# Delay between successive fluorescence photons and the renewal relation

## 1. Premises and conventions

For a driven atom that has just emitted a photon I want two quantities. The first is the delay function $w(\tau)$, the probability density that the *next* photon comes a time $\tau$ later. The second is the rate $K(\tau)$ at which *any* photon comes at that time, whatever was emitted in between. I derive both, and the relation between them, from four premises.

**P1. Atom and drive.** The atom is at rest and has two levels, $|g\rangle$ and $|e\rangle$, with $\sigma_-=|g\rangle\langle e|$ and $\sigma_+=|e\rangle\langle g|$. A classical monochromatic field of constant amplitude drives it on resonance. I make the rotating-wave approximation, work in the frame rotating at the drive frequency, and choose the phases of the states so that the Rabi frequency $\Omega$ is real and positive:

$$H=\frac{\hbar\Omega}{2}\,(\sigma_++\sigma_-).\tag{1}$$

Here $\Omega$ is an angular frequency. The eigenstates of $H$ are the dressed states $(|g\rangle\pm|e\rangle)/\sqrt2$, with energies $\pm\hbar\Omega/2$.

**P2. Damping.** The atom is coupled to the vacuum field in the Born–Markov approximation, with no thermal photons and no further dephasing. The excited population decays at the rate $\Gamma>0$. I take $\Gamma$ and $\Omega$ small compared with the transition frequency, in which the radiative shift is included. The density operator then obeys

$$\dot\rho=\mathcal L\rho=-\frac{i}{\hbar}[H,\rho]+\Gamma\sigma_-\rho\,\sigma_+-\frac{\Gamma}{2}\left(\sigma_+\sigma_-\rho+\rho\,\sigma_+\sigma_-\right).\tag{2}$$

I split the generator as $\mathcal L=\mathcal L_0+\mathcal J$, with

$$\mathcal J\rho=\Gamma\sigma_-\rho\,\sigma_+,\qquad \mathcal L_0\rho=-\frac{i}{\hbar}\left(H_{\rm eff}\,\rho-\rho\,H_{\rm eff}^\dagger\right),\qquad H_{\rm eff}=H-\frac{i\hbar\Gamma}{2}\,\sigma_+\sigma_-.\tag{3}$$

The Hermitian part of $H_{\rm eff}$ returns the commutator in (2), and the anti-Hermitian part returns the last bracket.

**P3. Counting.** Every emitted photon is counted, with no dead time and no dark counts, and the drive light does not reach the detector. I adopt the quantum-jump rule of photodetection. In an interval $dt$ a count turns $\rho$ into $\mathcal J\rho\,dt$, and the absence of a count turns it into $(1+\mathcal L_0\,dt)\rho$. The trace of each unnormalised operator is the probability of that outcome. The two probabilities add to one because $\mathrm{Tr}\,\mathcal L\rho=0$.

**P4. Stationarity.** The mean counting rate $R$ and the intensity correlation $g^{(2)}(\tau)$ refer to the stationary state $\rho_{\rm ss}$ of (2).

All delays satisfy $\tau\ge0$. I write Laplace transforms and convolutions as

$$\tilde f(z)=\int_0^\infty e^{-z\tau}f(\tau)\,d\tau,\qquad (f_1*f_2)(\tau)=\int_0^\tau f_1(\tau-t)\,f_2(t)\,dt .$$

## 2. Each count resets the atom

With $\rho_g=|g\rangle\langle g|$ and $\rho_{ee}=\langle e|\rho|e\rangle$, the definition of $\mathcal J$ gives, for any $\rho$,

$$\mathcal J\rho=\Gamma\rho_{ee}\,\rho_g=(\mathrm{Tr}\,\mathcal J\rho)\,\rho_g.\tag{4}$$

The state before a count therefore sets the probability of the count, but the normalised state after it is $\rho_g$ whatever the earlier history was.

I place a count at time zero. Composing the no-count steps of P3 over a time $\tau$ gives the unnormalised state $e^{\mathcal L_0\tau}\rho_g$. Its trace is the probability $P_0(\tau)$ that no further photon has come. One application of $\mathcal J$ at the end of this interval gives the density for the next photon:

$$P_0(\tau)=\mathrm{Tr}\left[e^{\mathcal L_0\tau}\rho_g\right],\qquad w(\tau)=\mathrm{Tr}\left[\mathcal J e^{\mathcal L_0\tau}\rho_g\right].\tag{5}$$

By (4), the operator under the second trace is a multiple of $\rho_g$:

$$\mathcal J e^{\mathcal L_0\tau}\rho_g=w(\tau)\,\rho_g.\tag{6}$$

The joint density for the next $n$ delays to be $\tau_1,\dots,\tau_n$ follows by alternating no-count intervals and counts. Using (6) $n$ times, starting from the right, I find

$$\mathrm{Tr}\left[\mathcal J e^{\mathcal L_0\tau_n}\cdots\mathcal J e^{\mathcal L_0\tau_1}\rho_g\right]=w(\tau_1)\,w(\tau_2)\cdots w(\tau_n).\tag{7}$$

Successive delays are thus independent and share the density $w$. This is the defining property of a renewal process.

## 3. The no-jump evolution

The form of $\mathcal L_0$ in (3) keeps a pure state pure. I can write $e^{\mathcal L_0\tau}\rho_g=|\psi(\tau)\rangle\langle\psi(\tau)|$, where $i\hbar\,d|\psi\rangle/d\tau=H_{\rm eff}|\psi\rangle$ and $|\psi(0)\rangle=|g\rangle$. With $|\psi\rangle=c_g|g\rangle+c_e|e\rangle$ this reads

$$\dot c_g=-\frac{i\Omega}{2}\,c_e,\qquad \dot c_e=-\frac{i\Omega}{2}\,c_g-\frac{\Gamma}{2}\,c_e,\qquad c_g(0)=1,\quad c_e(0)=0.\tag{8}$$

Equation (5) becomes $P_0=|c_g|^2+|c_e|^2$ and $w=\Gamma|c_e|^2$. Differentiating the norm with (8) gives

$$\dot P_0=\mathrm{Re}\left[-i\Omega\,(c_g^*c_e+c_e^*c_g)\right]-\Gamma|c_e|^2=-w,\tag{9}$$

because the sum in the round bracket is real. The norm lost by $|\psi\rangle$ is the probability that the next photon has been emitted.

To solve (8), I differentiate the second equation and eliminate $\dot c_g$ with the first:

$$\ddot c_e+\frac{\Gamma}{2}\,\dot c_e+\frac{\Omega^2}{4}\,c_e=0,\qquad c_e(0)=0,\quad \dot c_e(0)=-\frac{i\Omega}{2}.$$

The trial solution $e^{s\tau}$ requires $s^2+\Gamma s/2+\Omega^2/4=0$, whose roots are

$$s_\pm=-\frac{\Gamma}{4}\pm\frac{i\lambda}{2},\qquad \lambda=\sqrt{\Omega^2-\frac{\Gamma^2}{4}}.\tag{10}$$

I first take $\Omega>\Gamma/2$, so that $\lambda$ is real and positive. The condition $c_e(0)=0$ selects the combination $A\,(e^{s_+\tau}-e^{s_-\tau})$. Its initial slope is $i\lambda A$, so $A=-\Omega/(2\lambda)$. The second equation of (8) then supplies $c_g=(2i/\Omega)(\dot c_e+\Gamma c_e/2)$, and I obtain

$$c_e=-i\,\frac{\Omega}{\lambda}\,e^{-\Gamma\tau/4}\sin\frac{\lambda\tau}{2},\qquad c_g=e^{-\Gamma\tau/4}\left(\cos\frac{\lambda\tau}{2}+\frac{\Gamma}{2\lambda}\sin\frac{\lambda\tau}{2}\right).\tag{11}$$

Inserting $c_e$ into $w=\Gamma|c_e|^2$ gives the delay function:

$$\boxed{\,w(\tau)=\Gamma\,\frac{\Omega^2}{\lambda^2}\,e^{-\Gamma\tau/2}\sin^2\frac{\lambda\tau}{2}\,}\tag{12}$$

The eigenvalues of $H_{\rm eff}$ are $i\hbar s_\mp=\pm\hbar\lambda/2-i\hbar\Gamma/4$, and they tend to the dressed energies as $\Gamma\to0$. The oscillation in (12) is the beat between these two damped modes, which enter $c_e$ with equal magnitude.

For $\Omega<\Gamma/2$ the same algebra holds with $\lambda=i\kappa$, where $\kappa=\sqrt{\Gamma^2/4-\Omega^2}$. For $\Omega=\Gamma/2$ the root is double and $c_e=-i(\Omega\tau/2)\,e^{-\Gamma\tau/4}$. The two cases give

$$w=\Gamma\,\frac{\Omega^2}{\kappa^2}\,e^{-\Gamma\tau/2}\sinh^2\frac{\kappa\tau}{2}\quad\left(\Omega<\frac{\Gamma}{2}\right),\qquad w=\frac{\Gamma^3\tau^2}{16}\,e^{-\Gamma\tau/2}\quad\left(\Omega=\frac{\Gamma}{2}\right).\tag{13}$$

Since $\kappa<\Gamma/2$, the delay function decays exponentially at long times in all three cases. At short times all three forms begin as

$$w(\tau)=\frac{\Gamma\Omega^2}{4}\,\tau^2+O(\tau^3).\tag{14}$$

The density vanishes at zero delay because the excited amplitude has to grow again from zero after a count.

### Zeros and most probable delay

For $\Omega>\Gamma/2$, equation (12) vanishes at the multiples of $T=2\pi/\lambda$, and $w(\tau+T)=e^{-\pi\Gamma/\lambda}\,w(\tau)$. The function is a sequence of lobes of the same shape and decreasing height. At $\tau=T$, equation (11) gives $c_e=0$ and $c_g=-e^{-\Gamma T/4}$. By (9), the probability in the first lobe is

$$p_{\rm I}=1-P_0(T)=1-e^{-\pi\Gamma/\lambda}.\tag{15}$$

The most probable delay $\tau_{\rm m}$ is the maximum of this lobe. Setting $\dot w=0$ between the zeros gives $\lambda\cos(\lambda\tau/2)=(\Gamma/2)\sin(\lambda\tau/2)$, so

$$\tau_{\rm m}=\frac{2}{\lambda}\arctan\frac{2\lambda}{\Gamma}.\tag{16}$$

## 4. Transform, normalisation and moments

I write $\sin^2(\lambda\tau/2)=(1-\cos\lambda\tau)/2$ in (12) and abbreviate $a=z+\Gamma/2$. The transforms of an exponential and of a damped cosine give

$$\tilde w(z)=\frac{\Gamma\Omega^2}{2\lambda^2}\left(\frac1a-\frac{a}{a^2+\lambda^2}\right)=\frac{\Gamma\Omega^2}{2a\,(a^2+\lambda^2)}.$$

By (10), $a^2+\lambda^2=z^2+\Gamma z+\Omega^2$, and therefore

$$\tilde w(z)=\frac{\Gamma\Omega^2}{(2z+\Gamma)(z^2+\Gamma z+\Omega^2)}.\tag{17}$$

For $\Omega<\Gamma/2$ the cosine becomes $\cosh\kappa\tau$, and the same steps hold for $\mathrm{Re}\,a>\kappa$, a region that contains $\mathrm{Re}\,z\ge0$. For $\Omega=\Gamma/2$ the transform of (13) is $\Gamma^3/(8a^3)$, which is again (17). The formula thus covers every $\Omega>0$.

At $z=0$ it gives $\tilde w(0)=1$. The delay function is normalised, so a next photon comes with probability one.

Because $w$ decays exponentially, I may differentiate under the Laplace integral at $z=0$. With $\tilde w(0)=1$, the mean delay $\bar\tau$ is the value of $-d\ln\tilde w/dz$ there, and the variance $(\Delta\tau)^2$ is the value of $d^2\ln\tilde w/dz^2$. From (17),

$$-\frac{d\ln\tilde w}{dz}=\frac{2}{2z+\Gamma}+\frac{2z+\Gamma}{z^2+\Gamma z+\Omega^2},$$

$$\frac{d^2\ln\tilde w}{dz^2}=\frac{4}{(2z+\Gamma)^2}-\frac{2}{z^2+\Gamma z+\Omega^2}+\frac{(2z+\Gamma)^2}{(z^2+\Gamma z+\Omega^2)^2}.$$

Setting $z=0$ gives

$$\boxed{\,\bar\tau=\frac{2}{\Gamma}+\frac{\Gamma}{\Omega^2}=\frac{\Gamma^2+2\Omega^2}{\Gamma\,\Omega^2}\,}\qquad (\Delta\tau)^2=\frac{4}{\Gamma^2}-\frac{2}{\Omega^2}+\frac{\Gamma^2}{\Omega^4}.\tag{18}$$

The mean delay exceeds $2/\Gamma$ and decreases towards that value as the drive grows. Squaring the mean shows that $(\Delta\tau)^2=\bar\tau^2-6/\Omega^2$, so

$$\left(\frac{\Delta\tau}{\bar\tau}\right)^2=1-\frac{6\,\Gamma^2\Omega^2}{(\Gamma^2+2\Omega^2)^2}.\tag{19}$$

An exponential density, which describes the delays of a Poisson process, has $\Delta\tau/\bar\tau=1$. By (19), the fluorescence delays have a smaller relative spread at every finite drive. The inequality $(\Gamma^2+2\Omega^2)^2\ge8\Gamma^2\Omega^2$ places the minimum, $\Delta\tau/\bar\tau=1/2$, at $\Omega=\Gamma/\sqrt2$.

## 5. Stationary rate and intensity correlation

When the intermediate counts are not recorded, I add the two outcomes of P3 in each time step. The sum is $1+\mathcal L\,dt$, so the state evolves with $e^{\mathcal L\tau}$. The rate of counts at time $\tau$ after a count at zero is then

$$K(\tau)=\mathrm{Tr}\left[\mathcal J e^{\mathcal L\tau}\rho_g\right].\tag{20}$$

This is $\Gamma$ times the excited population of an atom that started in $|g\rangle$, so $0\le K\le\Gamma$.

To find $R$, I take matrix elements of (2). With $p=\rho_{ee}$, $y=\mathrm{Im}\langle g|\rho|e\rangle$ and unit trace, they are the optical Bloch equations

$$\dot p=\Omega y-\Gamma p,\qquad \dot y=\frac{\Omega}{2}\,(1-2p)-\frac{\Gamma}{2}\,y.\tag{21}$$

The real part of the coherence is decoupled and decays at the rate $\Gamma/2$. In the stationary state the first equation gives $y=\Gamma p/\Omega$, and the second then gives $p=\Omega^2/(\Gamma^2+2\Omega^2)$. Hence

$$R=\mathrm{Tr}\,\mathcal J\rho_{\rm ss}=\frac{\Gamma\,\Omega^2}{\Gamma^2+2\Omega^2}=\frac{1}{\bar\tau}.\tag{22}$$

The last equality follows by comparison with (18): the stationary rate of the master equation is the reciprocal of the mean delay of the no-jump evolution.

I define the normalised intensity correlation by the normally ordered stationary average

$$g^{(2)}(\tau)=\frac{\langle\sigma_+(0)\,\sigma_+(\tau)\,\sigma_-(\tau)\,\sigma_-(0)\rangle}{\langle\sigma_+\sigma_-\rangle^2}.$$

Under the Markov premise P2, the quantum regression theorem expresses the numerator as $\mathrm{Tr}[\sigma_+\sigma_-\,e^{\mathcal L\tau}(\sigma_-\rho_{\rm ss}\sigma_+)]$. I multiply numerator and denominator by $\Gamma^2$ and use $\mathcal J\rho_{\rm ss}=R\rho_g$, which is a case of (4). This yields

$$g^{(2)}(\tau)=\frac{\mathrm{Tr}\left[\mathcal J e^{\mathcal L\tau}\mathcal J\rho_{\rm ss}\right]}{R^2}=\frac{K(\tau)}{R}.\tag{23}$$

## 6. The renewal relation

The definitions (5) and (20) differ in having $\mathcal L_0$ or $\mathcal L$ in the exponent, so I need an identity between the two propagators. Since $\mathcal L-\mathcal L_0=\mathcal J$,

$$\frac{d}{dt}\left[e^{\mathcal L(\tau-t)}e^{\mathcal L_0t}\right]=-\,e^{\mathcal L(\tau-t)}\,\mathcal J\,e^{\mathcal L_0t}.$$

Integrating from $t=0$ to $t=\tau$ and rearranging gives

$$e^{\mathcal L\tau}=e^{\mathcal L_0\tau}+\int_0^\tau e^{\mathcal L(\tau-t)}\,\mathcal J\,e^{\mathcal L_0t}\,dt.\tag{24}$$

I let this act on $\rho_g$ and replace $\mathcal J e^{\mathcal L_0t}\rho_g$ in the integrand by $w(t)\rho_g$, according to (6). Then I apply $\mathcal J$ from the left and take the trace. The left side becomes $K(\tau)$, the first term on the right becomes $w(\tau)$, and the integrand becomes $K(\tau-t)\,w(t)$:

$$K(\tau)=w(\tau)+\int_0^\tau K(\tau-t)\,w(t)\,dt.\tag{25}$$

This is the renewal equation. A photon at $\tau$ is either the first after the count at zero, or the first came at an earlier time $t$ and restarted the process from $|g\rangle$.

Both $K$ and $w$ are bounded, so their transforms exist for $\mathrm{Re}\,z>0$. The convolution theorem turns (25) into $\tilde K=\tilde w+\tilde K\tilde w$. In that half-plane $|\tilde w(z)|<1$, because $w$ is a probability density and $|e^{-z\tau}|<1$ for $\tau>0$. I may therefore divide by $1-\tilde w$, and with (23) I reach

$$\boxed{\,R\,\tilde g^{(2)}(z)=\frac{\tilde w(z)}{1-\tilde w(z)}\,}\qquad \tilde w(z)=\frac{R\,\tilde g^{(2)}(z)}{1+R\,\tilde g^{(2)}(z)}.\tag{26}$$

The second form is the first solved for $\tilde w$. The delay function thus determines $R$ and $g^{(2)}$, and these two together determine the delay function. Equations (12), (18) and (26) hold under P1–P4, with (13) replacing (12) for $\Omega\le\Gamma/2$.

Expanding (26) as a geometric series and inverting term by term gives

$$K=w+w*w+w*w*w+\cdots.\tag{27}$$

By the independence shown in (7), the term with $n$ factors is the density for the arrival time of the $n$th photon after the one at zero.

Two consequences follow. First, no term of (27) is negative, and $w*w>0$ for $\tau>0$ because the zeros of $w$ are isolated. Hence $K>w$ for every positive delay, and $g^{(2)}$ stays positive at the zeros $T,2T,\dots$ of the delay function. Second, I can insert (14) into $w*w$ and use $\int_0^\tau(\tau-t)^2t^2\,dt=\tau^5/30$. Each further convolution adds three powers of $\tau$, so

$$R\,g^{(2)}(\tau)-w(\tau)=\frac{1}{30}\left(\frac{\Gamma\Omega^2}{4}\right)^2\tau^5+O(\tau^6).\tag{28}$$

The two functions agree through fourth order in the delay, and in particular $g^{(2)}(0)=0$.

## 7. The correlation function in closed form

The denominator of (17) expands to $2z^3+3\Gamma z^2+(\Gamma^2+2\Omega^2)z+\Gamma\Omega^2$. Forming $\tilde w/(1-\tilde w)$ subtracts the numerator $\Gamma\Omega^2$ from it, which removes the constant term:

$$R\,\tilde g^{(2)}(z)=\frac{\Gamma\Omega^2}{z\,(2z^2+3\Gamma z+\Gamma^2+2\Omega^2)}.\tag{29}$$

I check this against the Bloch equations, without using $w$. For $p(0)=y(0)=0$, the transform of (21) is

$$(z+\Gamma)\,\tilde p=\Omega\,\tilde y,\qquad \left(z+\frac{\Gamma}{2}\right)\tilde y=\frac{\Omega}{2z}-\Omega\,\tilde p.$$

Eliminating $\tilde y$ gives $[(z+\Gamma)(2z+\Gamma)+2\Omega^2]\,\tilde p=\Omega^2/z$. The resulting $\tilde K=\Gamma\tilde p$ coincides with (29).

To invert (29), I divide by $R$ from (22), separate the pole at the origin and complete the square:

$$\tilde g^{(2)}(z)=\frac1z-\frac{(z+3\Gamma/4)+3\Gamma/4}{(z+3\Gamma/4)^2+\mu^2},\qquad \mu=\sqrt{\Omega^2-\frac{\Gamma^2}{16}}.$$

The second term consists of the transforms of a damped cosine and a damped sine, so

$$g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\left(\cos\mu\tau+\frac{3\Gamma}{4\mu}\sin\mu\tau\right).\tag{30}$$

For $\Omega<\Gamma/4$ this is read with imaginary $\mu$, and for $\Omega=\Gamma/4$ the bracket becomes $1+3\Gamma\tau/4$. In each case $g^{(2)}\to1$ at long delays.

The poles of $\tilde w$ lie at $-\Gamma/2$ and $-\Gamma/2\pm i\lambda$. By (26), the poles of $\tilde g^{(2)}$ are instead the solutions of $\tilde w(z)=1$, which are $0$ and $-3\Gamma/4\pm i\mu$. This accounts for the different frequencies and damping rates in (12) and (30).

## 8. Numerical illustration

I model a caesium atom driven on its D2 line as the closed two-level system of P1–P4, with an assumed round decay rate $\Gamma/2\pi$ = 5 MHz. The numbers below belong to this model and are not measured properties of caesium. The model's lifetime is $1/\Gamma$ = 31.8 ns, and I compare the drives $\Omega=\Gamma$ and $\Omega=5\Gamma$. Both exceed $\Gamma/2$, so (12) applies.

| Quantity | Equation | $\Omega=\Gamma$ | $\Omega=5\Gamma$ |
|---|---|---|---|
| $\lambda/2\pi$ (MHz) | (10) | 4.33 | 24.9 |
| Most probable delay $\tau_{\rm m}$ (ns) | (16) | 77.0 | 18.8 |
| First zero after the origin, $T$ (ns) | (12) | 231 | 40.2 |
| Probability in the first lobe, $p_{\rm I}$ | (15) | 0.973 | 0.468 |
| Mean delay $\bar\tau$ (ns) | (18) | 95.5 | 64.9 |
| Relative spread $\Delta\tau/\bar\tau$ | (19) | 0.577 | 0.971 |
| Counting rate $R$ (s$^{-1}$) | (22) | 1.05 × 10⁷ | 1.54 × 10⁷ |
| $g^{(2)}(T)$ | (30) | 0.995 | 0.611 |

The fivefold increase of the drive shortens the most probable delay by a factor of 4.09. It shortens the mean delay by the smaller factor 1.47, since the term $2/\Gamma$ = 63.7 ns in (18) does not depend on the drive. At $\Omega=\Gamma$ the first lobe holds more than nine tenths of the probability. At $\Omega=5\Gamma$ it holds less than half, and the relative spread is closer to the Poisson value of one.

The delay $\tau=T$ isolates the convolution in the renewal equation. There $w(T)=0$, so (25) requires $g^{(2)}(T)=(K*w)(T)/R$. Numerical integration, with $w$ from (12) and $K$ from (23) and (30), gives 0.995 for $\Omega=\Gamma$ and 0.611 for $\Omega=5\Gamma$, in agreement with the last row of the table.

A photon counted at $T$ is therefore the second or a later one after the count at zero. For the second photon I use $\sin[\lambda(T-t)/2]=\sin(\lambda t/2)$ and the mean value $3/8$ of $\sin^4$ over its period, which give

$$(w*w)(T)=\frac{3T}{8}\,\frac{\Gamma^2\Omega^4}{\lambda^4}\,e^{-\pi\Gamma/\lambda}.$$

Dividing by $R\,g^{(2)}(T)$, I find that the second photon supplies a fraction 0.388 of the counting rate at $T$ for $\Omega=\Gamma$ and a fraction 0.858 for $\Omega=5\Gamma$. By (27), the third and later photons supply the remaining fractions, 0.612 and 0.142.

The counting rate $K=R\,g^{(2)}$ after a count is plotted in units of $\Gamma$ against the delay, together with the first two terms of (27), $w$ and $w*w$, for $\Omega=5\Gamma$ and $\Gamma/2\pi$ = 5 MHz. At short delays $K$ follows $w$, but at $T$ = 40.2 ns the delay function vanishes and the second photon supplies most of the rate. At longer delays the lobes of $w$ die away, while later photons sustain $K$, which oscillates towards the stationary rate $R$.

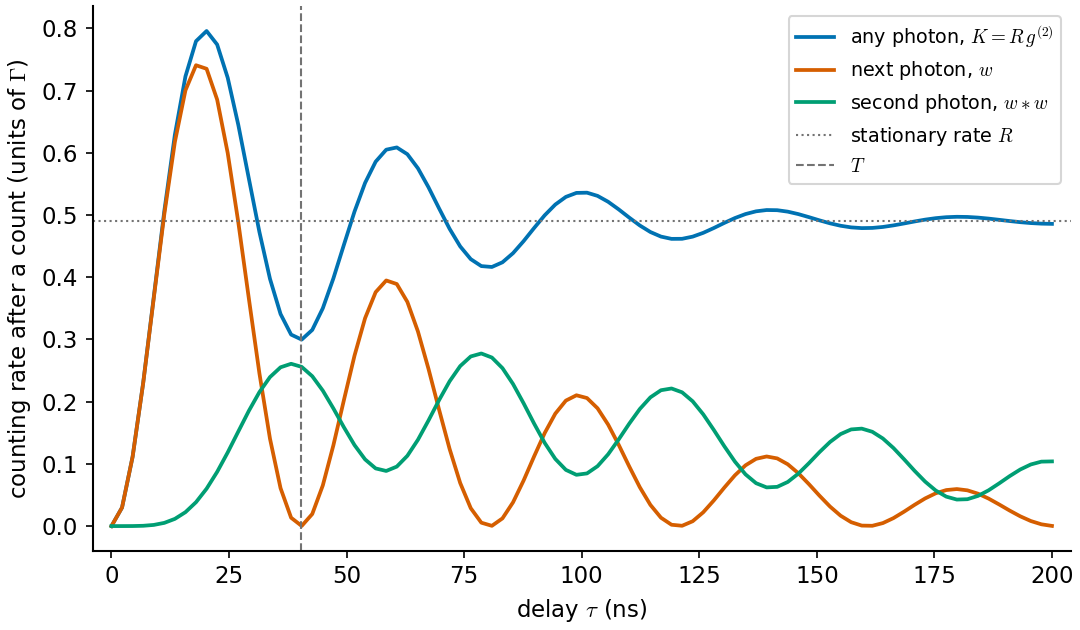

